\section*{Separating oxide charge from interface traps under a thick field oxide}

\subsection*{Problem}

A gate line crosses a field oxide of thickness $t_{ox}=600\,\mathrm{nm}$ and forms a parasitic n-channel transistor on a p-type semiconductor. The acceptor density is $N=2 \times 10^{16}\,\mathrm{cm^{-3}}$, the temperature is $T=300\,\mathrm{K}$, and the channel has $W/L=20$. Source and substrate are grounded, and the drain is at $V_D=0.2\,\mathrm{V}$.

The device is a model with these assumed parameters: relative permittivities $3.9$ (oxide) and $11.7$ (semiconductor), intrinsic density $n_i=10^{10}\,\mathrm{cm^{-3}}$, and electron mobility $\mu=500\,\mathrm{cm^2/(V\,s)}$.

An electrical stress adds oxide charge and interface traps. The gate voltage is read at two drain currents: $I_{mg}$, which belongs to midgap, and $I_w$, which belongs to a chosen level in weak inversion.

\begin{center}
\begin{tabular}{lcc}
 & $V_{mg}$ (V), at $I_{mg}$ & $V_w$ (V), at $I_w$\\
before stress & 8.05 & 10.19\\
after stress & 2.45 & 4.85
\end{tabular}
\end{center}

Each reading has an independent standard uncertainty $u=0.02\,\mathrm{V}$.

\begin{enumerate}
\item[(a)] Find $I_{mg}$ and $I_w$.
\item[(b)] Find the added trap density $\Delta D_{it}$, taken as uniform in energy, and the added oxide charge, if the traps are neutral at midgap.
\item[(c)] Correct the result for a neutrality level that lies an assumed $0.1\,\mathrm{eV}$ above midgap.
\item[(d)] Find the error from the readings, from a wrong value of $I_{mg}$, and from a mobility that changes during the stress.
\end{enumerate}

\subsection*{Solution, as comments in the margin}

\paragraph{Beside ``midgap'': which level, and where?}
The surface potential $\psi_s$ is the band bending, counted from the neutral substrate and positive when the bands bend down. With
\begin{equation}
\phi_B=\frac{kT}{q}\ln\frac{N}{n_i}=0.375\,\mathrm{V},
\end{equation}
the Fermi level at the surface lies $q(\psi_s-\phi_B)$ above the intrinsic level $E_i$ at the surface. Here $E_i$ is taken as midgap. Midgap therefore means $\psi_s=\phi_B$, and the level in weak inversion is chosen as $\psi_s=3\phi_B/2$.

\paragraph{Beside ``the current at midgap'': where does it come from?}
Take full depletion, Boltzmann statistics, and an electron charge too small to enter the charge balance. Let the trap occupancy follow the substrate's Fermi level along the whole channel. Then $\psi_s$ is the same from source to drain, and the current flows by diffusion.

The surface field is $E_s=\sqrt{2qN\psi_s/\varepsilon_s}$. If the potential is taken as a straight line across the thin electron layer, the electron charge per area at the source is
\begin{equation}
Q_n=q\frac{n_i^2}{N}\int_0^\infty e^{q(\psi_s-E_sz)/kT}\,dz
=\frac{kT}{q}\sqrt{\frac{q\varepsilon_sN}{2\psi_s}}\left(\frac{n_i}{N}\right)^2e^{q\psi_s/kT}.
\end{equation}
At the drain it is smaller by the factor $e^{-qV_D/kT}=4.37 \times 10^{-4}$, which is dropped. The diffusion constant is $\mu kT/q$, so
\begin{equation}
I(\psi_s)=\mu\frac WL\left(\frac{kT}{q}\right)^2\sqrt{\frac{q\varepsilon_sN}{2\psi_s}}\left(\frac{n_i}{N}\right)^2e^{q\psi_s/kT}.
\label{eq:current}
\end{equation}
At midgap $e^{q\phi_B/kT}=N/n_i$ cancels one of the two factors $n_i/N$. In weak inversion $e^{3q\phi_B/2kT}=(N/n_i)^{3/2}$ leaves the factor $(n_i/N)^{1/2}$:
\begin{align}
I_{mg}&=\mu\frac WL\left(\frac{kT}{q}\right)^2\sqrt{\frac{q\varepsilon_sN}{2\phi_B}}\;\frac{n_i}{N}=2.22 \times 10^{-13}\,\mathrm{A},\\
I_w&=\mu\frac WL\left(\frac{kT}{q}\right)^2\sqrt{\frac{q\varepsilon_sN}{3\phi_B}}\left(\frac{n_i}{N}\right)^{1/2}=2.57 \times 10^{-10}\,\mathrm{A}.
\end{align}
The units are $(\mathrm{cm^2\,V^{-1}s^{-1}})(\mathrm{V^2})(\mathrm{F\,cm^{-2}})=\mathrm{C\,s^{-1}}=\mathrm{A}$, because the square root is a capacitance per area. This answers (a).

\paragraph{Beside the straight line: what does it cost?}
Full depletion gives a parabolic potential. With $\eta=q\phi_B/kT$, the parabola multiplies the midgap current by
\begin{equation}
2\eta\int_0^1e^{-\eta(2v-v^2)}\,dv=1.04.
\end{equation}
This factor is common to both curves. Its effect on the voltage shift follows from the comment on a wrong current below.

\paragraph{Beside ``oxide charge'': charge at what depth?}
Let $x$ run from the gate to the interface, and let $\rho(x)$ be the charge density in the oxide. At fixed $\psi_s$ the field in the semiconductor is fixed. Gauss's law then gives the gate voltage
\begin{equation}
V_G=\Phi+\psi_s+\frac{\sqrt{2q\varepsilon_sN\psi_s}}{C_{ox}}-\frac{Q_{ot}+Q_{it}(\psi_s)}{C_{ox}},\qquad
Q_{ot}=\int_0^{t_{ox}}\frac{x}{t_{ox}}\,\rho(x)\,dx,
\label{eq:gate}
\end{equation}
where $\Phi$ is the work-function term, $Q_{it}$ is the charge in interface traps, and
\begin{equation}
C_{ox}=\frac{3.9\,\varepsilon_0}{600\,\mathrm{nm}}=5.76 \times 10^{-9}\,\mathrm{F\,cm^{-2}}.
\end{equation}
The electrons would add $Q_n/C_{ox}$, which is $1.73 \times 10^{-4}\,\mathrm{V}$ at $\psi_s=3\phi_B/2$ and is dropped.

Thus $Q_{ot}$ is a charge projected onto the interface. A sheet halfway through the oxide counts half. An ion that drifts from gate to interface changes $Q_{ot}$ although the total charge in the oxide stays the same.

Without any traps, equation \eqref{eq:gate} puts $V_w-V_{mg}$ at $2.14\,\mathrm{V}$. The readings before stress give $2.14\,\mathrm{V}$, which agrees within their uncertainty.

\paragraph{Beside ``neutral at midgap'': what about thermal smearing?}
Let the added traps have uniform density $\Delta D_{it}$ per area and energy between $E_i-b$ and $E_i+b$, with an assumed $b=0.5\,\mathrm{eV}$. Above the neutrality level $E_i+q\delta$ they are acceptor-like, negative when filled. Below it they are donor-like, positive when empty. With the Fermi function $f$ as occupancy,
\begin{equation}
\Delta Q_{it}=-q\,\Delta D_{it}\left[\int_{E_i-b}^{E_i+b}f\,dE-(b+q\delta)\right].
\end{equation}
Write $\epsilon=q(\psi_s-\phi_B)$. The integral is
\begin{equation}
\int_{E_i-b}^{E_i+b}f\,dE=b+\epsilon+kT\ln\frac{1+e^{-(b+\epsilon)/kT}}{1+e^{-(b-\epsilon)/kT}}.
\end{equation}
The logarithm vanishes at midgap. In weak inversion its term is $-1.46 \times 10^{-4}\,\mathrm{meV}$, against $\epsilon=188\,\mathrm{meV}$, and it is dropped. What remains is linear in the surface potential:
\begin{equation}
\Delta Q_{it}(\psi_s)=-q^2\Delta D_{it}\,(\psi_s-\phi_B-\delta).
\label{eq:traps}
\end{equation}

\paragraph{Beside the factor $q^2$: why two charges?}
One $q$ is the amount by which a trap's charge falls when it captures an electron. The other turns a potential into an energy. If $\Delta D_{it}$ is entered as a number per $\mathrm{cm^2\,eV}$ and the potential as a number of volts, the second $q$ is absorbed by the electronvolt, and $q$ appears once.

\paragraph{Beside ``subtract the two shifts'': what survives?}
Let the stress leave $\Phi$, $N$, $C_{ox}$ and $\mu$ unchanged, and define $\Delta V_{ot}=-\Delta Q_{ot}/C_{ox}$. Equations \eqref{eq:gate} and \eqref{eq:traps} give
\begin{align}
\Delta V_{mg}&=\Delta V_{ot}-\frac{q^2\Delta D_{it}\,\delta}{C_{ox}},\label{eq:mg}\\
\Delta V_w&=\Delta V_{ot}+\frac{q^2\Delta D_{it}\,(\phi_B/2-\delta)}{C_{ox}},\\
\Delta V_w-\Delta V_{mg}&=\frac{q^2\Delta D_{it}\,\phi_B}{2C_{ox}}.\label{eq:diff}
\end{align}
For $\delta=0$ the midgap shift is the oxide-charge shift, and the difference is the interface-trap shift in weak inversion, $\Delta V_{it}$.

The readings give $\Delta V_{mg}=-5.60\,\mathrm{V}$ and $\Delta V_w=-5.34\,\mathrm{V}$, so the difference is $0.260\,\mathrm{V}$. Hence
\begin{align}
\Delta D_{it}&=\frac{2C_{ox}(\Delta V_w-\Delta V_{mg})}{q^2\phi_B}=4.98 \times 10^{10}\,\mathrm{cm^{-2}\,eV^{-1}},\\
\frac{\Delta Q_{ot}}{q}&=-\frac{C_{ox}\,\Delta V_{mg}}{q}=2.01 \times 10^{11}\,\mathrm{cm^{-2}}.
\end{align}
This answers (b). The added oxide charge is positive and lowers the gate voltage. The traps, net negative in weak inversion, cancel part of that shift.

What do the added traps do to the current curve once the midgap shift is taken out? The plot shows the drain current from equations \eqref{eq:current} and \eqref{eq:gate}, before stress and with the $\Delta D_{it}$ just found, against the gate voltage counted from each curve's own $V_{mg}$, for $t_{ox}=600\,\mathrm{nm}$ and $N=2 \times 10^{16}\,\mathrm{cm^{-3}}$. The curves cross at $I_{mg}$, and the one after stress is less steep, so that it reaches $I_w$ at a voltage higher by $0.260\,\mathrm{V}$.

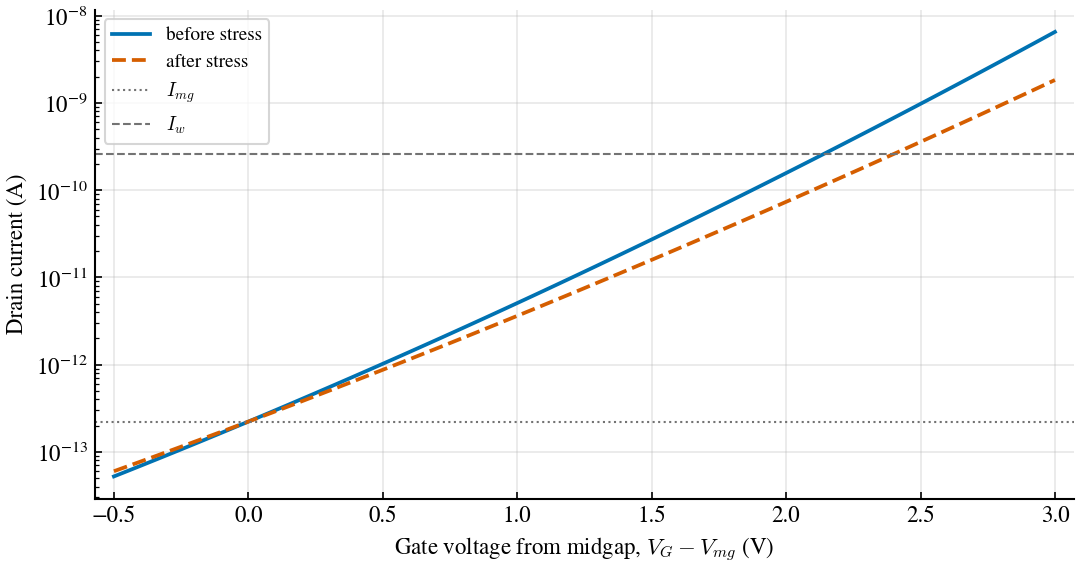

\paragraph{Beside the assumption $\delta=0$: which result does it carry?}
The offset $\delta$ drops out of equation \eqref{eq:diff}, so the trap density stands. The division of the shift in weak inversion does not. For $\delta>0$ the Fermi level at midgap lies below the neutrality level. The traps are then net positive and pass for oxide charge. From equation \eqref{eq:mg},
\begin{equation}
\Delta V_{ot}=\Delta V_{mg}+\frac{q^2\Delta D_{it}\,\delta}{C_{ox}}
=\Delta V_{mg}+\frac{2\delta}{\phi_B}\,(\Delta V_w-\Delta V_{mg}).
\end{equation}
With $\delta=0.1\,\mathrm{V}$ the correction is $0.139\,\mathrm{V}$, and
\begin{align}
\Delta V_{ot}&=-5.46\,\mathrm{V},&
\frac{\Delta Q_{ot}}{q}&=1.96 \times 10^{11}\,\mathrm{cm^{-2}},\\
\Delta V_{it}&=\Delta V_w-\Delta V_{ot}=0.121\,\mathrm{V}.
\end{align}
This answers (c). The correction is $2.48$ percent of the midgap shift, but $53.3$ percent of the difference assigned to the traps. The second fraction is $2\delta/\phi_B$, which does not contain the oxide thickness.

\paragraph{Beside the readings: how do their errors add?}
$\Delta V_{mg}$ contains two independent readings and $\Delta V_w-\Delta V_{mg}$ contains four, each with weight $\pm1$. Their standard uncertainties are $\sqrt2\,u=0.0283\,\mathrm{V}$ and $2u=0.0400\,\mathrm{V}$. The second is $15.4$ percent of the difference, and the same percentage applies to $\Delta D_{it}$.

\paragraph{Beside $I_{mg}$: what if the current is wrong?}
Suppose that both curves are read at $r$ times the right current. Equation \eqref{eq:current} gives $d\ln I/d\psi_s=q/kT-1/(2\psi_s)$, so to first order both surface potentials are too high by
\begin{equation}
s=\frac{\ln r}{q/kT-1/(2\phi_B)}.
\end{equation}
The depletion charge is the same on both curves and cancels. The midgap shift changes by $q^2\Delta D_{it}\,s/C_{ox}$, as if $\delta$ had been reduced by $s$. For $r=2$ this is $0.0257\,\mathrm{V}$.

\paragraph{Beside ``the same current'': what if the mobility has changed?}
Let the mobility after stress be $m=0.8$ times its former value, an assumed figure. The reading at the old $I_{mg}$ then belongs to a higher surface potential on the second curve alone, with $r=1/m$, and the depletion charge no longer cancels. With $C_d=\sqrt{q\varepsilon_sN/(2\phi_B)}$ the midgap voltage after stress is read too high by
\begin{equation}
s\left(1+\frac{C_d+q^2\Delta D_{it}}{C_{ox}}\right)=0.0833\,\mathrm{V}.
\end{equation}
The factor in brackets is $13.9$, and the part of it above 1 is proportional to the oxide thickness. The loss of mobility thus changes the midgap shift more than a common factor of 2 in the midgap current does.

In weak inversion the same expressions with $3\phi_B/2$ in place of $\phi_B$ give $0.0698\,\mathrm{V}$. The error of $\Delta V_w-\Delta V_{mg}$ is the weak-inversion value minus the midgap value, $-0.0135\,\mathrm{V}$. This completes (d).